# Infrared absorption from the dipole correlation function and the harmonic quantum correction

## Statement

**System and conventions.** SI units are used. A homogeneous, isotropic, nonmagnetic medium is represented by a volume $V$ that is small compared with the wavelength and with the absorption length. It has the field-free Hamiltonian $H$ and is in canonical equilibrium, with density operator $\rho_0=e^{-\beta H}/Z$, $\beta=1/k_BT$, and averages $\langle A\rangle=\mathrm{Tr}(\rho_0A)$. The operator $\mathbf M$ is the total dipole moment of the volume minus its thermal mean, and $\langle \mathbf M^2\rangle$ is finite.

The macroscopic electric field couples through $-\mathbf M\cdot\mathbf E(t)$ and is weak enough for the response to be linear. The interactions between molecules, and the dipoles they induce in one another, belong to $H$ and $\mathbf M$. The macroscopic field is counted in $\mathbf E$ and not a second time in $H$. The complex refractive index at angular frequency $\omega$ is $n+i\kappa$, and the absorption coefficient $\alpha$ is defined by the decay of the intensity, $I(z)=I(0)e^{-\alpha z}$. Throughout, $x=\beta\hbar\omega$.

With $\mathbf M(t)=e^{iHt/\hbar}\,\mathbf M\,e^{-iHt/\hbar}$, the dipole correlation function and the Kubo correlation function are

$$C(t)=\langle\mathbf M(0)\cdot\mathbf M(t)\rangle,\qquad C_K(t)=\frac1\beta\int_0^\beta C(t+i\hbar\lambda)\,d\lambda. \tag{1}$$

The classical function $C_{\rm cl}(t)$ is the same product as in $C(t)$, averaged over classical trajectories with canonical initial conditions. The spectrum of $C$ is

$$S(\omega)=\int_{-\infty}^{\infty}e^{-i\omega t}\,C(t)\,dt, \tag{2}$$

and $S_K$ and $S_{\rm cl}$ are formed from $C_K$ and $C_{\rm cl}$ in the same way. A function that does not decay is transformed with a factor $e^{-\eta t^2}$, $\eta\to0^+$, so that a sharp line becomes a delta function.

**1. Absorption.** For $\omega>0$,

$$n(\omega)\,\alpha(\omega)=\frac{\omega\,(1-e^{-\beta\hbar\omega})}{6\varepsilon_0\hbar cV}\,S(\omega), \tag{3}$$

or equivalently

$$n(\omega)\,\alpha(\omega)=\frac{\beta\omega^2}{6\varepsilon_0cV}\,S_K(\omega). \tag{4}$$

**2. Harmonic quantum correction.** The two spectra are related by

$$S(\omega)=Q_H(\omega)\,S_K(\omega),\qquad Q_H(\omega)=\frac{\beta\hbar\omega}{1-e^{-\beta\hbar\omega}}. \tag{5}$$

Replacing $S_K$ by $S_{\rm cl}$ in (4) is therefore the same as replacing $S$ by $Q_HS_{\rm cl}$ in (3). Both give

$$(n\alpha)_H=\frac{\beta\omega^2}{6\varepsilon_0cV}\,S_{\rm cl}(\omega). \tag{6}$$

**3. Harmonic system with a linear dipole.** Let

$$H=\tfrac12\sum_k\left(p_k^2+\omega_k^2q_k^2\right),\qquad \mathbf M=\sum_k\mathbf d_k\,q_k, \tag{7}$$

with mass-weighted normal coordinates $q_k$, frequencies $\omega_k>0$, and constant vectors $\mathbf d_k$ that are isotropically distributed in each frequency interval. Then $C_K=C_{\rm cl}$, so that (6) is exact at every temperature, and

$$n\alpha=\frac{\pi}{6\varepsilon_0cV}\sum_k|\mathbf d_k|^2\,\delta(\omega-\omega_k). \tag{8}$$

**4. Other correction factors.** The quantum spectrum obeys detailed balance,

$$S(-\omega)=e^{-\beta\hbar\omega}S(\omega). \tag{9}$$

The product $QS_{\rm cl}$ obeys (9) for $Q=Q_H$ and also for

$$Q_S=\frac{2}{1+e^{-x}},\qquad Q_E=e^{x/2}. \tag{10}$$

For the system (7), however, $Q_S$ gives too little absorption and $Q_E$ too much on every line.

## Derivation A: golden rule and energy balance

This route counts transitions between energy eigenstates and equates the power they take up with the power lost by the wave.

### A1. The spectrum as a sum over transitions

Let $H|a\rangle=E_a|a\rangle$, with populations $P_a=e^{-\beta E_a}/Z$, transition frequencies $\omega_{ba}=(E_b-E_a)/\hbar$ and matrix elements $\mathbf M_{ba}=\langle b|\mathbf M|a\rangle$. Inserting a complete set of states between the two dipoles in (1) gives

$$C(t)=\sum_{a,b}P_a\,|\mathbf M_{ba}|^2\,e^{i\omega_{ba}t},\qquad S(\omega)=2\pi\sum_{a,b}P_a\,|\mathbf M_{ba}|^2\,\delta(\omega-\omega_{ba}). \tag{11}$$

In $S(-\omega)$ exchange the labels $a$ and $b$. The sum becomes that for $S(\omega)$ with $P_b$ in place of $P_a$. The delta function sets $P_b=P_ae^{-\beta\hbar\omega}$, which proves (9).

### A2. Transition rate

Take $\mathbf E(t)=\mathbf e\,E_0\cos\omega t$ with a real unit vector $\mathbf e$, acting from $t=0$, and write $M_e=\mathbf e\cdot\mathbf M$. To first order in $E_0$, a system that starts in $|a\rangle$ has in $|b\rangle$ the amplitude

$$c_b(t)=\frac{iE_0}{2\hbar}\,(M_e)_{ba}\int_0^t\left[e^{i(\omega_{ba}-\omega)t'}+e^{i(\omega_{ba}+\omega)t'}\right]dt'.$$

Each of the two terms, with $\Delta=\omega_{ba}\mp\omega$, contributes to $|c_b|^2$ the amount

$$\frac{E_0^2\,|(M_e)_{ba}|^2}{4\hbar^2}\;\frac{\sin^2(\Delta t/2)}{(\Delta/2)^2}.$$

The last factor is a peak in $\Delta$ whose width is of order $1/t$ and whose area is $2\pi t$. For $\omega t\gg1$ the two peaks are separated. If the distribution of transitions is smooth over their width, each acts as $2\pi t\,\delta(\Delta)$. The probability then grows linearly in time, at the golden-rule rate

$$\Gamma_{a\to b}=\frac{\pi E_0^2}{2\hbar^2}\,|(M_e)_{ba}|^2\left[\delta(\omega_{ba}-\omega)+\delta(\omega_{ba}+\omega)\right].$$

### A3. Absorbed power

The first delta function describes absorption, in which the sample gains $\hbar\omega$. The second describes stimulated emission, in which it loses $\hbar\omega$. The net power is

$$W=\sum_{a,b}P_a\,\hbar\omega_{ba}\,\Gamma_{a\to b}=\frac{\pi E_0^2\,\omega}{2\hbar}\sum_{a,b}P_a\,|(M_e)_{ba}|^2\left[\delta(\omega_{ba}-\omega)-\delta(\omega_{ba}+\omega)\right].$$

By isotropy, $|(M_e)_{ba}|^2$ may be replaced under the sum by $|\mathbf M_{ba}|^2/3$. According to (11) the two sums are then $S(\omega)/6\pi$ and $S(-\omega)/6\pi$. With (9),

$$W=\frac{E_0^2\,\omega}{12\hbar}\,(1-e^{-x})\,S(\omega). \tag{12}$$

### A4. Attenuation of the wave

In a nonmagnetic medium a plane wave of electric amplitude $E_0$ has the complex magnetic amplitude $(n+i\kappa)E_0/c$. The part in phase with the electric field carries the mean Poynting flux

$$I=\tfrac12\,n\,\varepsilon_0c\,E_0^2.$$

Energy conservation in a thin slab requires $-dI/dz=W/V$, so that $\alpha=W/(VI)$. Inserting (12) cancels $E_0^2$ and gives (3).

### A5. Kubo form

In (11), the shift $t\to t+i\hbar\lambda$ multiplies each term by $e^{-\lambda\hbar\omega_{ba}}$. The average over $\lambda$ in (1) is

$$\frac1\beta\int_0^\beta e^{-\lambda\hbar\omega_{ba}}\,d\lambda=\frac{1-e^{-\beta\hbar\omega_{ba}}}{\beta\hbar\omega_{ba}}=\frac{1}{Q_H(\omega_{ba})}.$$

After transformation the delta function sets $\omega_{ba}=\omega$, so $S_K=S/Q_H$. This is (5), and inserting it in (3) gives (4).

### A6. Harmonic system

For the system (7) the modes are statistically independent and have zero mean, so cross terms between modes vanish. The coordinate $q_k$ connects neighbouring vibrational levels $v$:

$$|\langle v+1|q_k|v\rangle|^2=\frac{\hbar\,(v+1)}{2\omega_k},\qquad |\langle v-1|q_k|v\rangle|^2=\frac{\hbar\,v}{2\omega_k}.$$

The populations are $P_v=(1-e^{-x_k})e^{-vx_k}$ with $x_k=\beta\hbar\omega_k$, and their mean quantum number is $\bar v_k=1/(e^{x_k}-1)$. Equation (11) becomes

$$S(\omega)=\pi\hbar\sum_k\frac{|\mathbf d_k|^2}{\omega_k}\left[(\bar v_k+1)\,\delta(\omega-\omega_k)+\bar v_k\,\delta(\omega+\omega_k)\right]. \tag{13}$$

Classically, $q_k(t)=q_k\cos\omega_kt+(p_k/\omega_k)\sin\omega_kt$. Equipartition gives $\langle q_k^2\rangle_{\rm cl}=1/(\beta\omega_k^2)$, and $\langle q_kp_k\rangle_{\rm cl}=0$. Hence

$$C_{\rm cl}(t)=\sum_k\frac{|\mathbf d_k|^2}{\beta\omega_k^2}\cos\omega_kt,\qquad S_{\rm cl}(\omega)=\pi\sum_k\frac{|\mathbf d_k|^2}{\beta\omega_k^2}\left[\delta(\omega-\omega_k)+\delta(\omega+\omega_k)\right]. \tag{14}$$

The ratio of the quantum to the classical line weight is $x_k(\bar v_k+1)=Q_H(\omega_k)$ at $+\omega_k$, and $x_k\bar v_k=Q_H(-\omega_k)$ at $-\omega_k$. Thus $S=Q_HS_{\rm cl}$ line by line, and (5) gives $S_K=S_{\rm cl}$. Inserting (13) in (3) and using $(1-e^{-x_k})(\bar v_k+1)=1$ yields (8).

## Derivation B: linear response and the wave equation

This route calculates the polarization driven by the field and obtains the absorption from Maxwell's equations. It uses neither eigenstates nor transition rates.

### B1. Response function

Let the field $\mathbf e\,E(t)$ be switched on slowly from the remote past, when the density operator was $\rho_0$. Write $\rho=\rho_0+\delta\rho$ and again $M_e=\mathbf e\cdot\mathbf M$. To first order in the field, the von Neumann equation reads

$$\frac{d\,\delta\rho}{dt}=-\frac i\hbar[H,\delta\rho]+\frac i\hbar E(t)\,[M_e,\rho_0],$$

with the solution

$$\delta\rho(t)=\frac i\hbar\int_0^\infty E(t-s)\,e^{-iHs/\hbar}\,[M_e,\rho_0]\,e^{iHs/\hbar}\,ds.$$

Multiply by $M_e$ and take the trace. Cyclic invariance of the trace turns the kernel into $(i/\hbar)\langle[M_e(s),M_e(0)]\rangle$. In an isotropic medium the induced dipole is parallel to $\mathbf e$, and this kernel is one third of its sum over three orthogonal directions. Stationarity gives $\langle\mathbf M(t)\cdot\mathbf M(0)\rangle=C(-t)$. Therefore

$$\mathrm{Tr}(M_e\,\delta\rho)=\frac13\int_0^\infty\phi(s)\,E(t-s)\,ds,\qquad \phi(t)=\frac i\hbar\left[C(-t)-C(t)\right]. \tag{15}$$

The response function $\phi$ is odd, and it is real because $C(-t)=C(t)^*$.

### B2. Susceptibility and absorption

For a field proportional to $e^{-i\omega t}$, the polarization, which is the induced dipole divided by $V$, equals $\varepsilon_0\chi E$ with

$$\chi(\omega)=\frac{1}{3\varepsilon_0V}\int_0^\infty\phi(t)\,e^{i\omega t}\,dt.$$

Maxwell's equations admit the transverse wave $\exp\{i\omega[(n+i\kappa)z/c-t]\}$ when $(n+i\kappa)^2=1+\chi$. The imaginary part of this condition is $2n\kappa=\mathrm{Im}\,\chi$. The intensity decays with $\alpha=2\omega\kappa/c$, so $n\alpha=(\omega/c)\,\mathrm{Im}\,\chi$. Since $\phi$ is real and odd,

$$n\alpha=\frac{\omega}{6\varepsilon_0cV}\int_{-\infty}^{\infty}\phi(t)\sin\omega t\,dt=\frac{i\omega}{6\varepsilon_0cV}\int_{-\infty}^{\infty}\phi(t)\,e^{-i\omega t}\,dt. \tag{16}$$

### B3. Thermal boundary condition

The Boltzmann operator generates a shift in imaginary time: $\mathbf M(t+i\hbar\beta)=e^{-\beta H}\mathbf M(t)e^{\beta H}$. Cyclic invariance of the trace then gives the Kubo–Martin–Schwinger condition,

$$C(t+i\hbar\beta)=\frac1Z\,\mathrm{Tr}\left[\mathbf M\,e^{-\beta H}\cdot\mathbf M(t)\right]=C(-t). \tag{17}$$

For a canonical state with finite $\langle\mathbf M^2\rangle$, the function $C$ is analytic inside the strip $0<\mathrm{Im}\,t<\hbar\beta$ and is bounded and continuous up to its edges. By Cauchy's theorem the path of integration can be moved across the strip, so the transform of $C(t+i\hbar\beta)$ is $e^{-\beta\hbar\omega}S(\omega)$. The transform of $C(-t)$ is $S(-\omega)$, and (17) thus proves (9). The transform of (15) is then

$$\int_{-\infty}^{\infty}\phi(t)\,e^{-i\omega t}\,dt=-\frac i\hbar\,(1-e^{-x})\,S(\omega). \tag{18}$$

Inserting this in (16) gives (3).

### B4. Kubo form

Differentiate the definition of $C_K$ with respect to $t$. On the function $C(t+i\hbar\lambda)$, the derivative $\partial/\partial t$ acts as $(i\hbar)^{-1}\partial/\partial\lambda$, so the integral over $\lambda$ reduces to its end points. With (17) and (15),

$$\beta\,\dot C_K(t)=\frac{C(t+i\hbar\beta)-C(t)}{i\hbar}=-\phi(t). \tag{19}$$

The transform of $\phi$ is therefore also $-i\beta\omega S_K(\omega)$, and inserting this in (16) gives (4). Equating it to (18) gives (5) for $\omega\ne0$. At $\omega=0$ a shift of the path leaves the transform unchanged, in agreement with $Q_H(0)=1$.

### B5. Harmonic system

In classical mechanics the phase-space density obeys the Liouville equation $\partial\rho/\partial t=\{H-M_eE,\rho\}$, where the braces are the Poisson bracket. Its first-order source term is $-E\{M_e,\rho_0\}=\beta E\,\dot M_e\,\rho_0$. Propagating this term along the unperturbed trajectories gives a response of the form (15), with the kernel

$$\phi_{\rm cl}(t)=\beta\,\langle\dot{\mathbf M}(0)\cdot\mathbf M(t)\rangle_{\rm cl}=-\beta\,\dot C_{\rm cl}(t). \tag{20}$$

The second equality follows from stationarity. Inserting (20) in (16) shows that (6) is the absorption of the classical system itself.

For the system (7), the Heisenberg equations and Hamilton's equations have the same form,

$$\ddot q_k+\omega_k^2q_k=(\mathbf d_k\cdot\mathbf e)\,E(t).$$

In both cases the solution is the free motion, whose thermal mean is zero, plus the driven part

$$\delta q_k(t)=(\mathbf d_k\cdot\mathbf e)\int_0^\infty\frac{\sin\omega_ks}{\omega_k}\,E(t-s)\,ds.$$

The driven part is an ordinary number that contains neither $\hbar$ nor the initial state. Forming the induced dipole and summing over three directions of $\mathbf e$ gives

$$\phi(t)=\phi_{\rm cl}(t)=\sum_k|\mathbf d_k|^2\,\frac{\sin\omega_kt}{\omega_k}. \tag{21}$$

By (19) and (20), $C_K$ and $C_{\rm cl}$ have the same derivative. Both consist of oscillations at the nonzero frequencies $\omega_k$, so both have zero time average, and the constant of integration vanishes. Hence $C_K=C_{\rm cl}$. Finally, for $\omega>0$ the integral of $\sin\omega_kt\,\sin\omega t$ over all $t$ is $\pi\delta(\omega-\omega_k)$, and (21) inserted in (16) yields (8).

## Proof of statement 4

The classical average is stationary and its factors commute, so $C_{\rm cl}$ and $S_{\rm cl}$ are even. The product $QS_{\rm cl}$ therefore obeys (9) whenever $Q(-\omega)=e^{-x}Q(\omega)$, that is, whenever $e^{-x/2}Q$ is even in $x$. The three factors have this form:

$$Q_H=e^{x/2}\,\frac{x/2}{\sinh(x/2)},\qquad Q_S=\frac{e^{x/2}}{\cosh(x/2)},\qquad Q_E=e^{x/2}.$$

Detailed balance leaves the even function undetermined. All three expansions begin with $1+x/2$, but the coefficients of $x^2$ are $1/12$, $0$ and $1/8$, respectively.

Using $Q_SS_{\rm cl}$ or $Q_ES_{\rm cl}$ for $S$ in (3) multiplies the absorption (6) by

$$\frac{Q_S}{Q_H}=\frac{\tanh(x/2)}{x/2}\qquad\text{or}\qquad\frac{Q_E}{Q_H}=\frac{\sinh(x/2)}{x/2}. \tag{22}$$

For $y>0$, $\tanh y<y<\sinh y$, so the first ratio is below one and the second above one. Both derivations show that (6) is the quantum absorption of the system (7), and statement 4 follows.

## What each route assumes

**Both routes** assume a canonical initial state, the dipole coupling to the macroscopic field, linear response, and a homogeneous, isotropic, nonmagnetic medium. Isotropy supplies a factor $1/3$ in (3). Equations (3), (4), (5) and (9) require no particular form of the potential or of the dipole.

**Route A** assumes in addition:

- There is an interval of time long compared with $1/\omega$ and with the inverse width of the spectral features, during which the populations keep their Boltzmann values.
- The transitions are dense enough to define a rate. A sharp line is the limit of a narrow band of such transitions.
- The energy taken up in transitions is the energy lost from the Poynting flux. The index $n$ enters through that flux and is not itself calculated.

Its proof of statement 3 uses the oscillator matrix elements, the Boltzmann populations of equally spaced levels, and classical equipartition.

**Route B** assumes in addition:

- The sample was in equilibrium in the remote past and evolves by the von Neumann equation while the field is switched on.
- The polarization at a point is determined by the field at that point, so that $(n+i\kappa)^2=1+\chi$. The route gives the whole complex $\chi$, and hence $n$ and $\alpha$ separately.

Equilibrium enters through the condition (17) and the analyticity of $C$ in the strip. The proof of statement 3 uses linear equations of motion and a driving force independent of the coordinates. The first property comes from the harmonic potential and the second from the linear dipole.

## A quadratic dipole changes the factor

Keep the Hamiltonian (7) but take $\mathbf M=\sum_k\mathbf g_k\,(q_k^2-\langle q_k^2\rangle)$, with constant, isotropically distributed vectors $\mathbf g_k$. At positive frequency each mode now gives one line, at $2\omega_k$, with

$$|\langle v+2|q_k^2|v\rangle|^2=\left(\frac{\hbar}{2\omega_k}\right)^2(v+1)(v+2).$$

The thermal mean of $(v+1)(v+2)$ is $2(\bar v_k+1)^2$. By (11), the line has the weight $\pi\hbar^2|\mathbf g_k|^2(\bar v_k+1)^2/\omega_k^2$ in $S$.

Classically $q_k$ is a Gaussian variable, so the correlation function of $q_k^2-\langle q_k^2\rangle$ is

$$2\,\langle q_k(0)\,q_k(t)\rangle_{\rm cl}^2=\frac{1+\cos2\omega_kt}{\beta^2\omega_k^4}.$$

The line therefore has the weight $\pi|\mathbf g_k|^2/(\beta^2\omega_k^4)$ in $S_{\rm cl}$. The ratio of the two weights is $Q_H(\omega_k)^2$. In terms of the absorbed frequency $\omega=2\omega_k$, the factor that converts $S_{\rm cl}$ into $S$ is

$$Q_2(\omega)=Q_H(\omega/2)^2,\qquad \frac{Q_2}{Q_H}=\frac x4\coth\frac x4>1. \tag{23}$$

A harmonic potential alone is thus insufficient for statement 3. No single factor $Q(x)$ is correct for both the linear and the quadratic dipole.

## Model of the collision-induced far-infrared band of liquid N₂

An isolated homonuclear diatomic molecule has a centre of inversion and hence no dipole moment. In a liquid of N₂ molecules, $\mathbf M$ therefore consists of the dipoles that the molecules induce in one another, which depend on their separations and orientations.

The model represents the intermolecular motions of $N$ molecules by the modes of (7), with $\mathbf M$ linear in them. It assumes a continuous distribution of mode strengths,

$$\sum_k|\mathbf d_k|^2\,\delta(\omega-\omega_k)=\sqrt{\frac2\pi}\;\beta N\mu^2\tau\,\omega^2e^{-\omega^2\tau^2/2}\qquad(\omega>0).$$

By (14), this corresponds to

$$C_{\rm cl}(t)=N\mu^2e^{-t^2/2\tau^2},\qquad S_{\rm cl}(\omega)=\sqrt{2\pi}\,N\mu^2\tau\,e^{-\omega^2\tau^2/2}.$$

Here $\mu^2$ is the classical mean square dipole per molecule at the chosen temperature, and $\tau$ is the correlation time. Take $T$ = 77 K, with the assumed values $N/V$ = 2 × 10²² cm⁻³, $\mu$ = 0.02 D and $\tau$ = 0.1 ps. All numbers below are properties of this model.

With $u=\omega\tau$, equation (6) gives the band and its area:

$$n\alpha=\frac{\sqrt{2\pi}\,\beta N\mu^2}{6\varepsilon_0cV\tau}\,u^2e^{-u^2/2},\qquad \int_0^\infty n\alpha\,d\omega=\frac{\pi\beta N\mu^2}{6\varepsilon_0cV\tau^2}. \tag{24}$$

The maximum lies at $u=\sqrt2$. In terms of the wavenumber $\tilde\nu=\omega/2\pi c$ it is at 75.1 cm⁻¹, where $n\alpha$ = 0.970 cm⁻¹. The area on the wavenumber scale is 87.7 cm⁻².

The table gives $n\alpha$ in cm⁻¹, calculated from (3) with $S=QS_{\rm cl}$. The column for $Q_H$ is the quantum absorption of the linear-dipole model. The column for $Q_2$ is the quantum absorption of a quadratic-dipole model whose $\mathbf g_k$ are chosen to give the same $S_{\rm cl}$ at $\omega>0$.

| $\tilde\nu$ (cm⁻¹) | $x$ | $Q_H$ | $n\alpha$ with $Q_H$ | $n\alpha$ with $Q_S$ | $n\alpha$ with $Q_E$ | $n\alpha$ with $Q_2$ |
|---|---|---|---|---|---|---|
| 25 | 0.467 | 1.25 | 0.262 | 0.257 | 0.264 | 0.263 |
| 75 | 1.40 | 1.86 | 0.970 | 0.837 | 1.05 | 1.01 |
| 150 | 2.80 | 2.98 | 0.194 | 0.123 | 0.264 | 0.225 |
| 200 | 3.74 | 3.83 | 0.0155 | 0.00790 | 0.0262 | 0.0198 |

The choice of factor changes the band shape through the parameter $\theta=\beta\hbar/\tau$ = 0.992, since $x=\theta u$. Multiplying the band (24) by the ratios (22) and setting the logarithmic derivative to zero gives the conditions for the maximum:

$$u=\frac1u+\frac{\theta}{\sinh\theta u}\quad(Q_S),\qquad u=\frac1u+\frac\theta2\coth\frac{\theta u}{2}\quad(Q_E).$$

The maximum moves down to 70.4 cm⁻¹ with $Q_S$ and up to 78.2 cm⁻¹ with $Q_E$.

The band area relative to (24) is

$$r=\sqrt{\frac2\pi}\int_0^\infty u^2e^{-u^2/2}\,\frac{Q}{Q_H}\,du.$$

For $Q_E$ the integral is Gaussian and gives $r=e^{\theta^2/8}$ = 1.13. Numerical integration gives $r$ = 0.828 for $Q_S$ and $r$ = 1.06 for $Q_2$. In the linear-dipole model, $Q_S$ thus misses 17 % of the band area and $Q_E$ adds 13 %. The quadratic-dipole model has the same classical spectrum at $\omega>0$, yet its quantum band area is 6.0 % larger than that of the linear-dipole model.

Compared with the band for $Q_H$, the band for $Q_S$ is lower at every wavenumber, while those for $Q_2$ and $Q_E$ are higher. The figure shows $n\alpha$ from (3) with $S=QS_{\rm cl}$, using the same classical spectrum for all four factors, at $T$ = 77 K and $\tau$ = 0.1 ps. The curves merge at low wavenumber, where $x\ll1$, and their ratios to the $Q_H$ band depart further from one through its maximum at 75.1 cm⁻¹ and into the high-frequency wing.

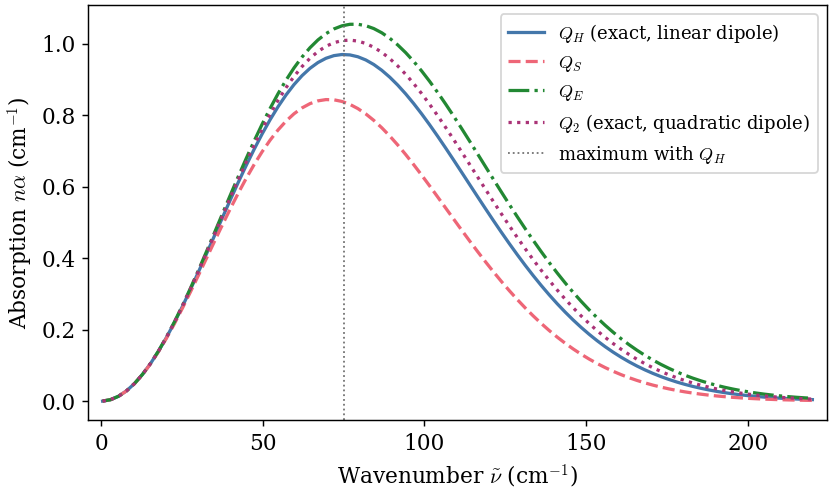

